Dear colleague,

The threshold K c₀ > 8 for several steady growth states assumes that silane diffuses to your wafer through gas with no net motion. Growth itself breaks this assumption: each silane molecule consumed sends two hydrogen molecules back, so the gas drifts away from the wafer. To first order the drift moves the threshold to K c₀ > 8 + 18/(K n), where n is the total molar concentration of the gas. Below I show where the assumption enters, derive the 18, and work out the shift for a model reactor.

THE MODEL AND ITS THRESHOLD

Silane has concentration c₀ outside the boundary layer and c at the wafer. Adsorption is in equilibrium, with constant K, so a fraction K c/(1 + K c) of the surface sites is covered and a fraction 1/(1 + K c) is free. An adsorbed molecule needs a free neighbouring site to react. The consumption per unit area is then k c/(1 + K c)², with a constant k. This rate rises with c up to K c = 1 and falls beyond it, which is the self-inhibition.

The boundary layer is a film of thickness δ with diffusion coefficient D, and h = D/δ. Without drift, supply equals consumption when

h (c₀ − c) = k c/(1 + K c)².

Write x = K c, a = K c₀ and κ = k/h. Solving for κ gives

κ = (a − x)(1 + x)²/x,

dκ/dx = −(1 + x)(2x² − a x + a)/x².

Each steady state at a given κ is a point of this curve with 0 < x < a. The curve starts at infinity and ends at zero. If it falls all the way, each κ has one state. If it has a rising stretch, three states exist for κ between the local minimum and the local maximum.

A rising stretch requires 2x² − a x + a to have two distinct real roots, hence a² > 8a, or a > 8. The roots then have sum a/2 and product a/2, so both are positive and smaller than a. At a = 8 they merge at x = 2, where κ = 27. This is the cusp at which the range of κ opens.

WHERE THE ASSUMPTION ENTERS

It enters on the left-hand side, in h (c₀ − c). That expression is Fick's law for a film in which the molar fluxes add up to zero. Growth by

SiH₄ → Si + 2 H₂

does not satisfy this condition.

To follow the drift, I take a binary mixture of silane and hydrogen at uniform temperature and pressure, with constant D and δ and no reaction in the gas. The constants k and K do not depend on the hydrogen concentration. Let y be the mole fraction of silane, z the distance from the growing surface, and J the silane flux towards it. Hydrogen leaves with flux 2J, so the net molar flux towards the surface is J − 2J = −J. Silane moves by diffusion and is also carried by this net flux:

J = n D dy/dz − y J.

The last term is what the simple balance omits. Moving it to the left gives (1 + y) J = n D dy/dz. In the steady state J is the same at every z, and integration across the film gives

J = h n ln[(1 + y₀)/(1 + yₛ)],

with y₀ = c₀/n outside the film and yₛ = c/n at the wafer. When both fractions tend to zero, the logarithm becomes y₀ − yₛ and the linear law returns. The linear law therefore rests on dilution.

THE THRESHOLD WITH DRIFT

The measure of the drift is ε = 1/(K n). It turns the scaled concentrations into mole fractions: y₀ = ε a and yₛ = ε x. The new balance reads

(1/ε) ln[(1 + ε a)/(1 + ε x)] = κ x/(1 + x)².

Define A = ln(1 + ε a)/ε and g(x) = ln(1 + ε x)/ε. The left-hand side is then A − g(x), and

κ = [A − g(x)] (1 + x)²/x.

The question is the same as before: does this curve have a rising stretch? Its slope is

dκ/dx = [(x² − 1)/x²] [A − T(x)],

T(x) = g(x) + x(1 + x)/[(x − 1)(1 + ε x)].

For x ≤ 1 the curve falls, because A exceeds g(x) and the rate does not decrease with x there. For x > 1 it rises where A > T(x). The function T goes to infinity both as x approaches 1 from above and as x grows without bound. Its derivative is

dT/dx = x q(x)/[(x − 1)²(1 + ε x)²],

q(x) = ε x² + (2 − 4ε) x + ε − 4.

Since q(1) = −2 − 2ε is negative and the coefficient of x² is positive, q has one root above 1:

x* = 2 + [√(1 + 3ε²) − 1]/ε.

So T has a single minimum, and three states exist for some range of κ if and only if A > T(x*). In terms of the feed, the threshold is

a* = {exp[ε T(x*)] − 1}/ε.

THE FIRST CORRECTION

For small ε, x* = 2 + 3ε/2 + …, so the cusp moves by an amount of order ε. Because T is stationary at x*, putting x = 2 into T makes an error of order ε². Hence, to first order,

T(x*) = ln(1 + 2ε)/ε + 6/(1 + 2ε) = (2 − 2ε) + (6 − 12ε) = 8 − 14ε.

This is the threshold for A. Converting to the feed concentration uses a = A + εA²/2 + …, which adds 32ε:

a* = 8 − 14ε + 32ε = 8 + 18ε.

The two contributions have opposite signs. The threshold in A goes down, but the drift makes A smaller than a, and this second effect is the larger one. You need more silane than the simple rule says.

The value of κ at the cusp follows from the balance and the condition A = T(x*):

κ* = (1 + x*)³/[(x* − 1)(1 + ε x*)].

The factor (1 + x)³/(x − 1) is stationary at x = 2, so the shift of x* does not contribute at first order, and κ* = 27 − 54ε.

For use at the reactor, mole fractions are handier. The threshold fraction is 8ε + 18ε² instead of 8ε. The relative shift is 9ε/4, which equals 9/32 of the uncorrected threshold fraction. You can estimate the correction from that fraction alone.

HOW LARGE IT IS AT THE WAFER

Take a film at 900 K and a total pressure of 100 Pa, with an assumed adsorption constant K = 2000 m³/mol. The numbers below belong to this model. The ideal-gas law gives n = p/(RT) = 0.0134 mol/m³, so ε = 0.0374.

Threshold in K c₀:
  without drift: 8
  with the first correction: 8.673
  with the full logarithm: 8.666

Threshold as silane mole fraction in the feed:
  without drift: 0.2993
  with the first correction: 0.3245
  with the full logarithm: 0.3242

Cusp value of k/h:
  without drift: 27
  with the first correction: 24.98
  with the full logarithm: 25.10

The first correction raises the threshold by 8.42 %, and the full logarithm raises it by 8.32 %.

Between the old and the new threshold the two balances disagree about whether there is any multiplicity at all. Suppose you feed a silane fraction of 0.31, which means K c₀ = 8.285. The simple balance then predicts three states for k/h between 28.24 and 28.35. In the middle of that range they lie at K c = 1.45, 2.05 and 2.78. With drift, the same feed and the same k/h give one state, at K c = 0.598. A search for hysteresis at this feed, made by varying the film thickness and hence h, would find none in the model with drift.

THE LOWEST USEFUL PRESSURE

The same calculation tells you when no feed composition can help. The silane fraction cannot exceed 1, so multiplicity requires a* < 1/ε, or equivalently ε T(x*) < ln 2. At each fixed x > 1,

ε T(x) = ln(1 + ε x) + [x(1 + x)/(x − 1)] ε/(1 + ε x),

and both terms increase with ε. The minimum over x therefore increases too, and the condition sets one upper limit on ε. Solving ε T(x*) = ln 2 numerically gives ε = 0.102, where the simple rule would give 1/8.

Because ε = RT/(K p), this is a lower limit on the pressure. At the temperature and assumed K above, the total pressure must exceed 36.5 Pa for any silane–hydrogen feed to show three states. The simple rule puts the limit at 29.9 Pa. Between these two pressures, the simple rule promises multiplicity for a sufficiently rich feed, while the balance with drift gives a single state for every feed.

Total pressure runs along the horizontal axis of the plot, and the curves give the threshold silane fraction with and without drift, at 900 K and the assumed K = 2000 m³/mol. The threshold with drift is the higher one throughout, and the gap widens as the pressure falls. Each curve meets the line for pure silane at its own pressure limit, and no feed can reach the parts above that line.

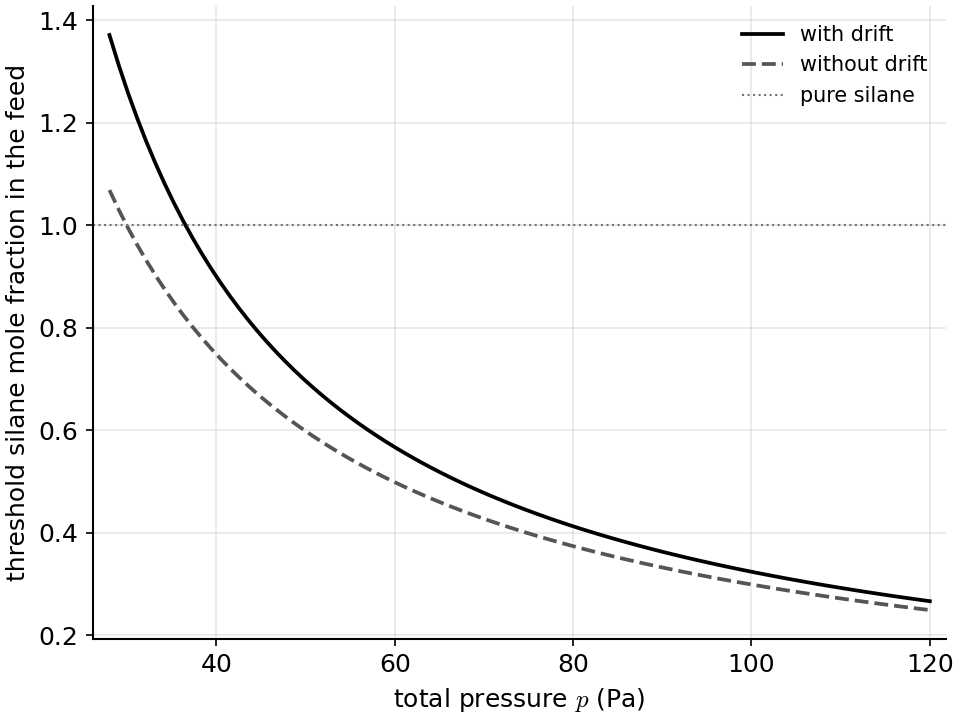

